# Voltage loss at fixed peak vertical field from charge imbalance in a vertical superjunction

## Premises and conventions

Alternating n-type and p-type pillars, each of width $w$, fill the layer $0<z<L$. The structure repeats along $x$ with period $2w$ and is uniform along $y$. In one period the n pillar occupies $0<x<w$ and the p pillar $w<x<2w$. The derivation uses the following premises.

1. The ionised donor density $N_D$ and acceptor density $N_A$ are each uniform in their pillars.
2. Both pillars are fully depleted, so the charge density is $+qN_D$ in the n pillar and $-qN_A$ in the p pillar, with $q>0$ the elementary charge.
3. The permittivity $\varepsilon$ is a scalar and the same everywhere in the pillars. There is no sheet charge at the pillar junctions.
4. The end planes are equipotentials. The p-type end layer at $z=0$ has $\phi=0$, and the n-type end layer at $z=L$ has $\phi=V>0$.

The doping difference and the mean doping are

$$
\Delta N=N_D-N_A,\qquad \bar N=\frac{N_D+N_A}{2}.
$$

The relative imbalance is defined as $\delta=|\Delta N|/\bar N$. Angle brackets denote an average over one lateral period. In the range considered below, the laterally averaged field does not point towards $+z$, so it is convenient to use the non-negative quantity

$$
F(z)=-\langle E_z\rangle=\frac{d\langle\phi\rangle}{dz}.
$$

The voltage $V$ is the electrostatic drop across the pillars. It equals the applied reverse voltage plus a built-in voltage set by the end layers. Devices with the same end layers share this built-in voltage, so it cancels from a difference of applied voltages.

## The averaged field

Apply Gauss's law to a box that spans one lateral period, has unit depth along $y$, and extends from $z_1$ to $z_2$. The fluxes through the two faces normal to $x$ cancel because the field is periodic. The faces normal to $y$ carry no flux because $E_y=0$. The two remaining faces give

$$
2w\,\varepsilon\left[\langle E_z\rangle(z_2)-\langle E_z\rangle(z_1)\right]
=q\,(wN_D-wN_A)(z_2-z_1).
$$

Dividing by $2w\varepsilon(z_2-z_1)$, letting $z_2\to z_1$, and using $F=-\langle E_z\rangle$ gives

$$
\frac{dF}{dz}=-\frac{q\,\Delta N}{2\varepsilon}.
$$

The factor 2 arises because each pillar fills half of the period. The averaged field is therefore constant in a balanced structure and linear in depth in an unbalanced one.

## The voltage across the pillars

Let $F_p$ be the larger of the two end values of $F$. The smaller one is

$$
F_{\min}=F_p-\frac{q|\Delta N|L}{2\varepsilon}.
$$

The range considered is $F_{\min}\ge 0$, so that $F_p$ is also the largest magnitude of the averaged field.

For a donor excess, $\Delta N>0$, the peak is at $z=0$. For an acceptor excess, $\Delta N<0$, it is at $z=L$. The respective profiles are

$$
F(z)=F_p-\frac{q|\Delta N|}{2\varepsilon}z
\qquad\text{and}\qquad
F(z)=F_p-\frac{q|\Delta N|}{2\varepsilon}(L-z).
$$

Because the end planes are equipotentials, $V=\langle\phi\rangle(L)-\langle\phi\rangle(0)=\int_0^L F\,dz$. Both $\int_0^L z\,dz$ and $\int_0^L(L-z)\,dz$ equal $L^2/2$, so either sign of the imbalance gives

$$
V=F_pL-\frac{q|\Delta N|L^2}{4\varepsilon}.
$$

A balanced structure with the same $F_p$ and $L$ has the voltage $V_0=F_pL$. The loss is

$$
\boxed{\;V_0-V=\frac{q|\Delta N|L^2}{4\varepsilon}\;}
$$

Relative to the balanced value it is

$$
\frac{V_0-V}{V_0}=\frac{q|\Delta N|L}{4\varepsilon F_p}.
$$

The condition $F_{\min}\ge0$ means $q|\Delta N|L/(2\varepsilon)\le F_p$. Within this range the relative loss is at most one half.

## The local peak field

The comparison above fixes the peak of the laterally averaged field. The same loss follows when the peak of the local vertical field is fixed instead, provided that $\bar N$, $w$, $L$ and $\varepsilon$ are the same in both structures. To show this, write

$$
\phi(x,z)=\langle\phi\rangle(z)+\psi(x,z).
$$

The average part accounts for the mean charge density $q\Delta N/2$. Subtracting this density leaves

$$
qN_D-\frac{q\Delta N}{2}=q\bar N
\qquad\text{and}\qquad
-qN_A-\frac{q\Delta N}{2}=-q\bar N
$$

in the n and p pillars. This square wave has the Fourier series

$$
\frac{4q\bar N}{\pi}\sum_{k\ \mathrm{odd}}\frac{1}{k}\sin\frac{k\pi x}{w},
$$

where $k$ runs over the positive odd integers. Write $\psi=\sum_k\psi_k(z)\sin(k\pi x/w)$. Poisson's equation then requires

$$
\psi_k''-\left(\frac{k\pi}{w}\right)^2\psi_k=-\frac{4q\bar N}{\pi\varepsilon k},
\qquad \psi_k(0)=\psi_k(L)=0.
$$

A constant particular solution plus the homogeneous solution symmetric about $z=L/2$ satisfies both boundary conditions:

$$
\psi_k(z)=\frac{4q\bar N w^2}{\pi^3\varepsilon k^3}
\left[1-\frac{\cosh\!\left(k\pi(z-L/2)/w\right)}{\cosh\!\left(k\pi L/(2w)\right)}\right].
$$

The solution is unique, since the difference of two periodic solutions would be harmonic and zero on both end planes. It contains $\bar N$ but not $\Delta N$. Its vertical derivative at the lower plane is

$$
g(x)=\left.\frac{\partial\psi}{\partial z}\right|_{z=0}
=\frac{4q\bar N w}{\pi^2\varepsilon}\sum_{k\ \mathrm{odd}}
\frac{1}{k^2}\tanh\!\left(\frac{k\pi L}{2w}\right)\sin\frac{k\pi x}{w}.
$$

Let $G$ be the maximum of $g$. Since $k$ is odd, $g(x+w)=-g(x)$, so the minimum of $g$ is $-G$. The symmetry of $\psi$ about $z=L/2$ makes the derivative at $z=L$ equal to $-g(x)$, which has the same maximum and minimum.

Each term of $\partial\psi/\partial z$ is harmonic, and its magnitude is bounded by a constant times $1/k^2$. The series therefore converges uniformly to a harmonic function that is continuous up to the end planes. Adding the linear function $F(z)$ keeps it harmonic. By the maximum principle and lateral periodicity, $\partial\phi/\partial z=F+\partial\psi/\partial z$ takes its extreme values on the end planes:

$$
\max\frac{\partial\phi}{\partial z}=F_p+G,
\qquad
\min\frac{\partial\phi}{\partial z}=F_{\min}-G.
$$

Since $F_{\min}\ge0$, the largest magnitude of the local vertical field is $F_p+G$. The term $G$ does not depend on $\Delta N$. Fixing $F_p+G$ thus fixes $F_p$, and the boxed loss is unchanged.

## A condition that excludes carrier pockets

If $F_{\min}>G$, then $\partial\phi/\partial z>0$ throughout the pillars. The vertical force on an electron then points towards the n-type end layer, and that on a hole towards the p-type end layer. The depleted potential has no interior point at which either carrier could rest.

A bound on $G$ turns this into a simple test. With $\tanh(\cdot)<1$, $|\sin(\cdot)|\le1$ and $\sum_{k\ \mathrm{odd}}1/k^2=\pi^2/8$,

$$
G<\frac{4q\bar Nw}{\pi^2\varepsilon}\,\frac{\pi^2}{8}=\frac{q\bar Nw}{2\varepsilon}.
$$

It is therefore sufficient that

$$
F_{\min}\ge\frac{q\bar Nw}{2\varepsilon}.
$$

## Numerical illustration

Consider a model of 4H-SiC pillars with length $L=$ 20 µm and relative imbalance $\delta=$ 3%, with donors in excess. The model assumes a relative permittivity of 10, a mean doping $\bar N=$ 5 × 10¹⁶ cm$^{-3}$, a pillar width $w=$ 1 µm and a peak averaged field $F_p=$ 200 V/µm. The results below belong to this model and are not material data for 4H-SiC.

The doping difference is $\Delta N=\delta\bar N=$ 1.50 × 10¹⁵ cm$^{-3}$. Across the pillar length the averaged field falls by $q\Delta N L/(2\varepsilon)=$ 27.1 V/µm, which leaves $F_{\min}=$ 173 V/µm. The bound $q\bar Nw/(2\varepsilon)$ is 45.2 V/µm. It is smaller than $F_{\min}$, so the depleted potential has no carrier pocket.

The voltages across the pillars are:

| Quantity | Value |
|---|---|
| Balanced, $V_0=F_pL$ | 4000 V |
| Loss, $q\Delta N L^2/(4\varepsilon)$ | 271 V |
| Unbalanced, $V=V_0-q\Delta N L^2/(4\varepsilon)$ | 3729 V |

The imbalance of 3% in doping thus lowers the voltage across the pillars by 6.79% at the same peak vertical field.

The pillar length $L$ is varied in the figure, which shows the voltage $V$ for a balanced structure and for donor excesses of 3% and 6%, with $F_p=$ 200 V/µm, $\bar N=$ 5 × 10¹⁶ cm$^{-3}$ and a relative permittivity of 10 held fixed. The balanced voltage rises in proportion to $L$, while the unbalanced curves bend away below it because the loss grows as $L^2$. At any given length, doubling the imbalance doubles the gap to the balanced line.

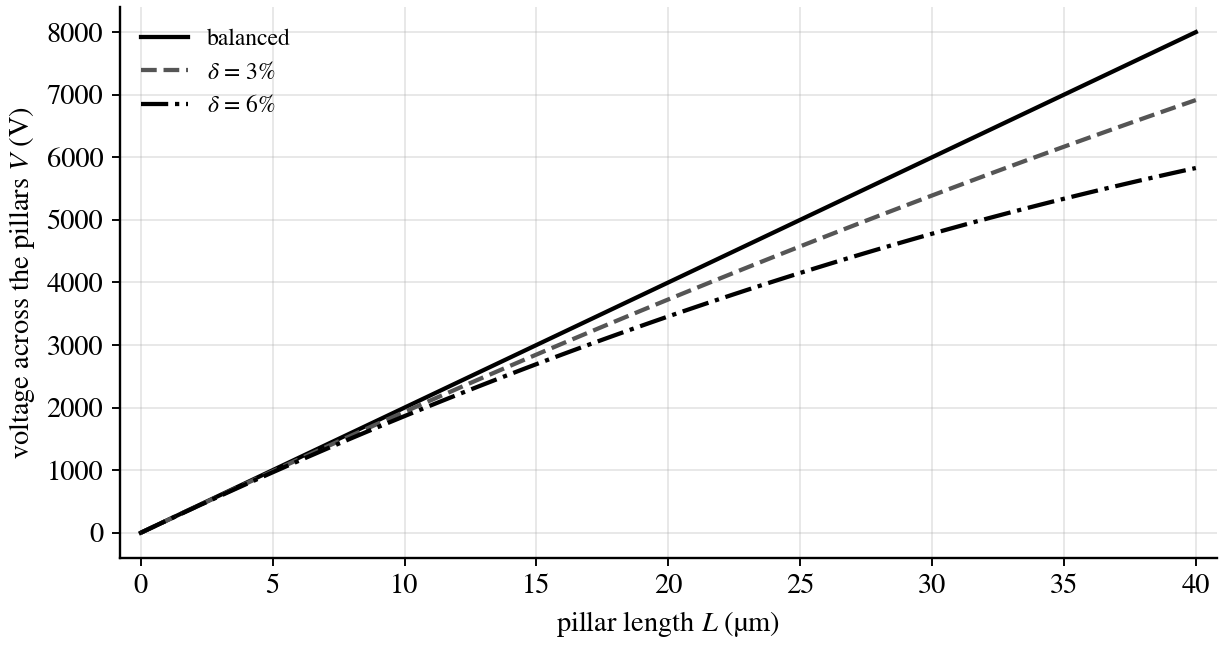

